APPENDIX. RESPONSE OF A GRATING-PAIR STRETCHER TO A CHANGE IN ONE PARAMETER

1. Question

A transform-limited Gaussian pulse at 1030 nm passes twice through a pair of parallel fused-silica transmission gratings with 1000 lines/mm, set to Littrow incidence. The normal separation is G = 100 mm and the input duration is τ₀ = 200 fs. All durations are full widths at half maximum of the intensity. One of the following changes is made, with every other parameter held at its starting value:

(a) G is raised to 110 mm.
(b) The angle of incidence is raised by 1°.
(c) The line density is raised to 1020 lines/mm.
(d) The centre wavelength is raised to 1040 nm.
(e) The input duration is cut to 100 fs.

In which direction, and by how much, do the group-delay dispersion and the output duration change?

2. Dispersion of the pair

Fields vary as exp(−iωt), φ(ω) is the accumulated spectral phase, and φ₂ and φ₃ are its second and third derivatives at the centre frequency ω₀ = 2πc/λ. The space between the gratings is treated as vacuum, and the phase of the substrates is left out. With period d, angle of incidence γ and diffraction angle θ, the first order obeys

sin θ = λ/d − sin γ. (1)

Littrow incidence means θ = γ, hence sin γ = λ/(2d). Here γ = 31.0°.

The first grating changes the tangential wavevector from k sin γ to k sin γ − 2π/d, where k = ω/c. The second grating restores it. Outside the pair, every frequency therefore travels in the same direction and gathers a phase linear in ω. Two passes give, apart from constant and linear terms,

φ(ω) = 2G √Q, Q = k² − (k sin γ − 2π/d)² = k² cos² θ. (2)

Q is quadratic in ω, and (√Q)″ = (2QQ″ − Q′²)/(4Q^(3/2)). The numerator reduces to −16π²/(c²d²), so that

φ₂ = −[λ³G/(πc²d²)] [1 − (λ/d − sin γ)²]^(−3/2). (3)

The sign is negative: higher frequencies leave earlier. Write D = |φ₂|. One more derivative gives

φ₃ = P D/ω₀, P = 3(1 + sin γ sin θ)/cos² θ. (4)

For propagating beams both sines are smaller than 1 in magnitude, so φ₃ is positive.

3. Duration of the pulse

The phase is now truncated after φ₂. With Ω = ω − ω₀, the spectral amplitude of the input is proportional to exp[−Ω²τ₀²/(8 ln 2)]. Multiplying by exp(iφ₂Ω²/2) leaves a Gaussian with a complex width parameter. Its inverse transform has an intensity of duration

τ = τ₀ √(1 + x²), x = 4 ln 2 · D/τ₀². (5)

In the starting state, φ₂ = −6.14 × 10⁵ fs², x = 42.6 and τ = 8.52 ps.

4. Prediction by reasoning

Let N = 1/d. Equation (3) says that D varies as λ³GN²/cos³ θ. A change can act through the prefactor, through the diffraction angle, or through both. A larger θ lowers cos θ and raises D.

(a) A larger separation lengthens every path difference in proportion. D rises.

(b) By equation (1), a larger γ makes θ smaller. D falls.

(c) A denser grating raises N² and also makes θ larger. Both effects raise D.

(d) A longer wavelength raises λ³ and also makes θ larger. Both effects raise D.

(e) The input duration does not enter equation (3), so D stays fixed. A shorter pulse has a broader spectrum, over which the same dispersion spreads the arrival times further. For large x the output duration therefore rises.

The sizes follow from the logarithmic differential of D. Differentiating equation (1) and then setting θ = γ and λN = 2 sin γ gives, with t = tan γ,

dD/D = dG/G − 3t dγ + (2 + 6t²) dN/N + (3 + 6t²) dλ/λ, (6)

where dγ is in radians. The coefficients are −1.80 for the angle, 4.17 for the line density and 5.17 for the wavelength. The predicted first-order changes of D are:

(a) 10 %
(b) −3.15 %
(c) 8.33 %
(d) 5.02 %

Equation (5) passes these changes on to the output duration through

dτ/τ = [x²/(1 + x²)] dD/D. (7)

The factor in brackets is 0.99945, so τ changes by nearly the same fraction as D.

For (e), large x turns equation (5) into τ ≈ 4 ln 2 · D/τ₀. The output duration is then inversely proportional to the input duration and should grow by a factor of 2.

5. Calculation

Equations (3) and (5), evaluated in full for each changed state, give:

(a) D changes by 10 %, and τ becomes 9.37 ps.
(b) D changes by −3.01 %, and τ becomes 8.26 ps.
(c) D changes by 8.81 %, and τ becomes 9.27 ps.
(d) D changes by 5.17 %, and τ becomes 8.96 ps.
(e) D is unchanged, and τ becomes 17.0 ps, a factor of 1.999.

All signs agree with the reasoning. In (a) the predicted change of D is exact, because D is linear in G. In (b) to (d) the differences from the predictions are the second and higher orders of the Taylor series, which equation (6) omits.

6. Where the response to input duration reverses

The direction found in (e) depends on the starting state. Squaring equation (5) gives

τ² = τ₀² + (4 ln 2 · D)²/τ₀². (8)

The product of the two terms is independent of τ₀, so their sum is smallest when they are equal. This occurs at

τ₀ = τ_m = √(4 ln 2 · D), (9)

which is 1.31 ps for the original pair. The output duration there is √2 τ_m = 1.85 ps. Below τ_m, shortening the input lengthens the output; above τ_m, it shortens the output.

The plot below shows the output duration against the input duration for the original pair, with G = 100 mm, 1000 lines/mm, Littrow incidence and a wavelength of 1030 nm held fixed. The full curve follows the large-x form for short inputs and approaches τ = τ₀ for long ones. Its minimum lies at τ_m, where these two limiting lines cross.

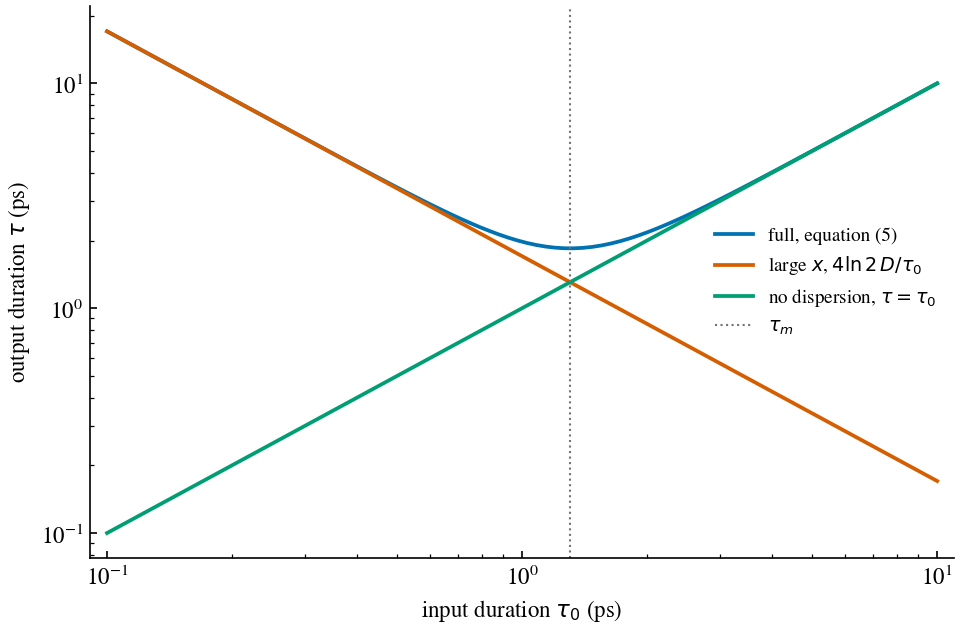

Take the same gratings with an input of 3 ps, then cut it to 2 ps. Both values lie above τ_m, so the output must become shorter. Neglecting x² in equation (5) predicts an output ratio equal to the input ratio, 0.667. The full equation gives output durations of 3.05 ps and 2.17 ps, with a ratio of 0.712. The fall is smaller than the estimate because x² grows as the input is shortened.

7. Wavelength response and third-order phase

At Littrow incidence, P in equation (4) equals 3 + 6t², the wavelength coefficient in equation (6). The two describe the same response. A longer wavelength makes φ₂ more negative; since it has a lower frequency, φ₂ increases with ω, and φ₃ is positive. For the starting state φ₃ = 1.74 × 10⁶ fs³. Change (d) thus measures, by moving the centre of the spectrum, the variation of dispersion that φ₃ describes within a single pulse.